Finite radius of positive ions and absence of negative ions in the Thomas–Fermi model

Problem

Show that a Thomas–Fermi ion with nuclear charge number Z and N < Z electrons has a sharp edge. Find the conditions at the edge, the chemical potential and the form of the density near the edge. Show that no solution has N > Z, and apply the result to Cl⁻ and I⁻.

Premises and conventions

P1. A point nucleus of charge Ze is fixed at the origin of unbounded space, with no external field. The electrons are nonrelativistic, with mass m and charge −e. They are described by a density n ≥ 0, piecewise continuous for r > 0, whose integral N may be any positive real number.

P2. Each volume element has the kinetic energy of a uniform Fermi gas at zero temperature with the local density and with both spin states equally filled.

P3. The electrons interact through the classical Coulomb energy of the whole density. The model contains no exchange, correlation or self-interaction correction.

P4. An atom or ion is a density of finite energy that minimises the total energy at fixed N.

We use SI units and write κ = e²/(4πε₀), a₀ = ħ²/(mκ) and q = (Z − N)/Z. Potential energies vanish at infinity. The symbol y₊ means y for y > 0 and zero otherwise.

Step 1. The energy functional

Filling a momentum sphere of radius p_F with two electrons per phase-space volume (2πħ)³ gives n = p_F³/(3π²ħ³). The local Fermi energy is therefore

ε_F(n) = p_F²/(2m) = (ħ²/2m)(3π²n)^(2/3).

The mean kinetic energy in the sphere is 3ε_F/5. The kinetic energy per volume is thus C n^(5/3), with C = (3ħ²/10m)(3π²)^(2/3), and its derivative with respect to n is ε_F. The total energy is

E[n] = C ∫ n^(5/3) d³r − Zκ ∫ (n/r) d³r + U[n],   (1)

U[n] = (κ/2) ∫∫ n(r₁) n(r₂)/r₁₂ d³r₁ d³r₂,

where r₁₂ is the distance between the two points.

The first term of (1) is strictly convex in n and the second is linear. The quadratic form U is an electrostatic field energy, positive for any nonzero distribution of either sign, so it is convex too. Hence E has at most one minimiser for each N. A rotated minimiser is again a minimiser, so the minimiser is spherically symmetric. The Lieb–Simon theorem for the functional (1) states that a minimiser exists for 0 < N ≤ Z.

Step 2. The potential and Gauss's law

Let ν(r) be the number of electrons inside radius r. By Newton's shell theorem the potential energy of an electron is

V(r) = −κ[Z − ν(r)]/r + κ ∫_r^∞ 4πt n(t) dt.   (2)

The last term lies between 0 and κ[N − ν(r)]/r, so r times this term vanishes as r → ∞. The product also vanishes as r → 0, by dominated convergence, because it equals κ times the integral of the density over t > r with the weight r/t ≤ 1. Therefore

rV → −Zκ as r → 0,   rV → −(Z − N)κ as r → ∞.   (3)

When (2) is differentiated, the two terms containing n(r) cancel, which leaves Gauss's law:

r² dV/dr = κ[Z − ν(r)].   (4)

A second differentiation gives Poisson's equation, d²(rV)/dr² = −4πκ r n.

Step 3. The minimum condition

By (1), a small change δn changes the energy to first order by ∫ g δn d³r, where g = ε_F(n) + V. Move a small number δN of electrons from an occupied point 1 to any point 2. The energy changes by (g₂ − g₁)δN, so a minimum requires g₂ ≥ g₁.

If both points are occupied, the reverse move is allowed as well, and g₂ = g₁. Thus g has one constant value μ throughout the occupied region. This is the chemical potential, since adding δN electrons there costs μ δN. At an empty point ε_F = 0, and the inequality remains. The conditions are

ε_F(n) + V = μ where n > 0,   V ≥ μ where n = 0.

Both are contained in

n = (1/3π²) [2m(μ − V)₊/ħ²]^(3/2).   (5)

Step 4. The Thomas–Fermi equation

Define χ at all radii, occupied or empty, by

μ − V(r) = Zκ χ(x)/r,   r = bx,   (6)

with a length b still to be chosen. Primes denote derivatives with respect to x. Since rV = μr − Zκχ, Poisson's equation and (5) give two expressions for the density:

n = Zχ″/(4πb³x),   n = (1/3π²) [2Zχ₊/(a₀bx)]^(3/2).

Their prefactors agree if Z/(4πb³) = (1/3π²)[2Z/(a₀b)]^(3/2), that is, if

b = (1/2)(3π/4)^(2/3) a₀ Z^(−1/3) = 0.8853 a₀ Z^(−1/3).   (7)

With this choice, and with the first limit in (3),

χ″ = χ₊^(3/2)/√x,   χ(0) = 1,   (8)

n = [Z/(4πb³)] (χ₊/x)^(3/2).   (9)

Electrons are present where χ > 0 and absent where χ ≤ 0. Integrating (9) over space gives

N/Z = ∫₀^∞ √x χ₊^(3/2) dx.   (10)

From (6), r² dV/dr = Zκ(χ − xχ′), so Gauss's law (4) becomes

χ − xχ′ = [Z − ν(bx)]/Z.   (11)

Step 5. Convexity: χ falls wherever it is positive

By (8), χ″ ≥ 0, so χ is convex and χ′ is nondecreasing. Suppose that χ(x₁) > 0 and χ′(x₁) ≥ 0 at some x₁ > 0. Then χ(x) ≥ χ(x₁) for all x > x₁, and the integral (10) diverges. This contradicts a finite N. Hence

χ′ < 0 wherever χ > 0.   (12)

Step 6. There is no solution with N > Z

Suppose that N > Z. The continuous function ν(r) rises from 0 to N, so there is a radius at which ν > Z and ν is still increasing. At that radius n > 0, and therefore χ > 0. But (11) gives χ − xχ′ < 0 there, so

χ′ > χ/x > 0.

This contradicts (12). The model has no negative ion, however small the excess N − Z may be.

Step 7. The two kinds of solution

Either χ stays positive for all x, or it has a first zero.

Case A: χ > 0 for all x. By (12), χ decreases, so 0 < χ ≤ 1. The right side of (6) then vanishes as r → ∞. So does V, and therefore μ = 0. Now χ = −rV/(Zκ), which by (3) tends to q. The limit cannot be negative, because χ is positive. It cannot be positive, because (10) would diverge. Hence q = 0: this is the neutral atom, with N = Z, μ = 0 and n > 0 at every radius.

Case B: χ has a first zero x₀. Since χ reaches zero from above, χ′(x₀) ≤ 0. For x > 0 the right side of (8) is locally Lipschitz in χ, so by the Picard–Lindelöf theorem the value and slope at x₀ fix the solution. A zero slope would give χ = 0 for all x > 0, contrary to χ(0) = 1. Hence χ′(x₀) < 0.

For x > x₀ the straight line χ = χ′(x₀)(x − x₀) is negative and satisfies (8). By the same theorem it is the continuation of the solution. The density is therefore zero beyond r₀ = bx₀, and ν(r₀) = N. Equation (11) at x₀ gives

χ(x₀) = 0,   −x₀χ′(x₀) = (Z − N)/Z.   (13)

The left side of the second equation is positive, so N < Z.

Case A forces N = Z and case B forces N < Z, and the two cases exhaust the possibilities. Every positive ion therefore belongs to case B and ends at a finite radius r₀.

Step 8. Chemical potential and density at the edge

At the edge, (6) gives μ = V(r₀). No electrons lie outside, so (2) gives V(r₀) = −κ(Z − N)/r₀. Thus

μ = −κ(Z − N)/r₀,   (14)

which reads μ = −(Z − N)/r₀ in atomic units. Outside the ion V = −κ(Z − N)/r > μ, as Step 3 requires of an empty region.

Put s = x₀ − x > 0. By (13), χ = qs/x₀ to first order in s. Inserting this in (8) gives χ″ = q^(3/2) s^(3/2)/x₀² to leading order, and two integrations yield

χ = qs/x₀ + (4/35) q^(3/2) s^(7/2)/x₀² + higher orders.

The linear term dominates as s → 0. Substituting it in (9) and using (7), we find

n ≃ (1/3π²) [2(Z − N)(r₀ − r)/(a₀r₀²)]^(3/2) as r → r₀ from inside.   (15)

The density vanishes as (r₀ − r)^(3/2).

Step 9. Bounds on the radius

A convex function lies above its tangents and below its chords. The tangent at x₀ and the chord from x = 0 to x₀ give

q(1 − x/x₀) ≤ χ ≤ 1 − x/x₀ for 0 ≤ x ≤ x₀.

Insert these bounds in (10) and use ∫₀¹ √t (1 − t)^(3/2) dt = π/16:

(π/16)(qx₀)^(3/2) ≤ N/Z ≤ (π/16) x₀^(3/2).

Solving for x₀ and multiplying by b gives

(18N²)^(1/3) a₀/Z ≤ r₀ ≤ (18N²)^(1/3) a₀/(Z − N).   (16)

Step 10. The energy of surplus electrons

Let n₀ be the density of the neutral atom and V₀ its potential. Write any density with N = Z + M electrons, M > 0, as n₀ + w. Expanding (1) gives the identity

ΔE = E[n₀ + w] − E[n₀] = ∫ [ε_F(n₀) + V₀] w d³r + C ∫ G d³r + U[w],

G = (n₀ + w)^(5/3) − n₀^(5/3) − (5/3) n₀^(2/3) w.

The first integral vanishes, because in case A ε_F(n₀) + V₀ = μ = 0 at every radius. Convexity of n^(5/3) gives G ≥ 0. Therefore

ΔE ≥ U[w] > 0.   (17)

For a spherical w whose integral inside radius r is ν_w(r), the field energy is

U[w] = (κ/2) ∫₀^∞ [ν_w(r)/r]² dr.

If all Z + M electrons lie within a radius R, then ν_w > M for r ≥ R, since the neutral atom has fewer than Z electrons inside any finite radius. Any such spherical density therefore has

ΔE > κM²/(2R).   (18)

Next, let w be a uniform ball of radius L containing M electrons. Then ν_w = Mr³/L³ inside and ν_w = M outside, so U[w] = 3κM²/(5L). For w ≥ 0,

∂G/∂w = (5/3)[(n₀ + w)^(2/3) − n₀^(2/3)] ≤ (5/3) w^(2/3),

because the power 2/3 is subadditive. Integration from w = 0 gives G ≤ w^(5/3). With w = 3M/(4πL³) inside the ball,

3κM²/(5L) ≤ ΔE ≤ 3κM²/(5L) + (3ħ²/10m)(9π/4)^(2/3) M^(5/3)/L².   (19)

Both bounds vanish as L → ∞. Together with (17), this shows that the infimum of the energy for N > Z equals the energy of the neutral atom and that no density attains it. It is approached by spreading the surplus over an ever larger volume.

Result

Under P1 to P4, an ion with N < Z ends at r₀ = bx₀, with the edge conditions (13), the chemical potential (14) and the edge density (15). The neutral atom has μ = 0 and no edge. No solution has N > Z, and the electron affinity, defined as the energy of the neutral atom minus the infimum of the energy for N = Z + 1, is zero.

Numerical illustration: the extra electron of Cl⁻ and I⁻

Both ions have M = 1. We use κ = 1.440 eV nm and a₀ = 0.05292 nm. All the numbers below belong to the model.

Try to give each ion an edge at an assumed trial radius R = 0.2 nm. Then x₀ = R/b, and Gauss's law (11) with χ(x₀) = 0 demands χ′(x₀) = −q/x₀:

Cl⁻: Z = 17, N = 18, q = −0.0588, b = 0.0182 nm, x₀ = 11.0, χ′(x₀) = +0.00536.

I⁻: Z = 53, N = 54, q = −0.0189, b = 0.0125 nm, x₀ = 16.0, χ′(x₀) = +0.00118.

Both slopes are positive, whereas a function that is positive inside the ion cannot reach zero with a positive slope.

The chemical potential shows the same contradiction. For either ion it would be μ = V(R) = κ/R = +7.20 eV. Outside the edge μ − V = κ(1/R − 1/r) would be positive, so (5) would fill the supposedly empty region with a density tending to 87.7 nm⁻³, and N would be infinite.

By (18), any spherical arrangement of all the electrons within R lies more than 3.60 eV above the neutral atom. If the extra electron is instead spread over a uniform ball of assumed radius L around the neutral atom, (19) gives the same bounds for both ions:

L = 0.2 nm: ΔE lies between 4.32 and 6.42 eV.

L = 2 nm: ΔE lies between 0.432 and 0.453 eV.

L = 20 nm: ΔE lies between 0.0432 and 0.0434 eV.

The energy falls from each line to the next and stays above that of the neutral atom. The Thomas–Fermi chlorine and iodine atoms hold 17 and 53 electrons respectively, and the extra electron of Cl⁻ and I⁻ is unbound.

Spreading the extra electron over a large ball costs less energy than confining all the electrons within R = 0.2 nm, which costs more than 3.60 eV (horizontal line). The curves are the two bounds (19) for M = 1 against the ball radius L, and they hold for both Cl⁻ and I⁻. As L grows they merge and fall as 1/L, so ΔE approaches zero but is positive at every finite L.

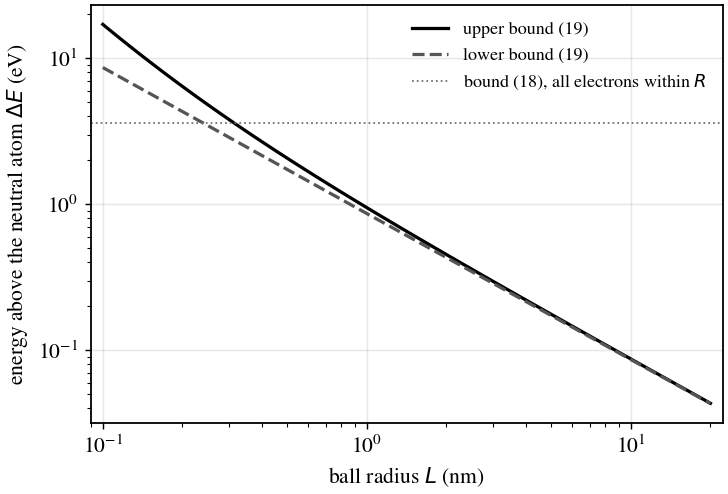

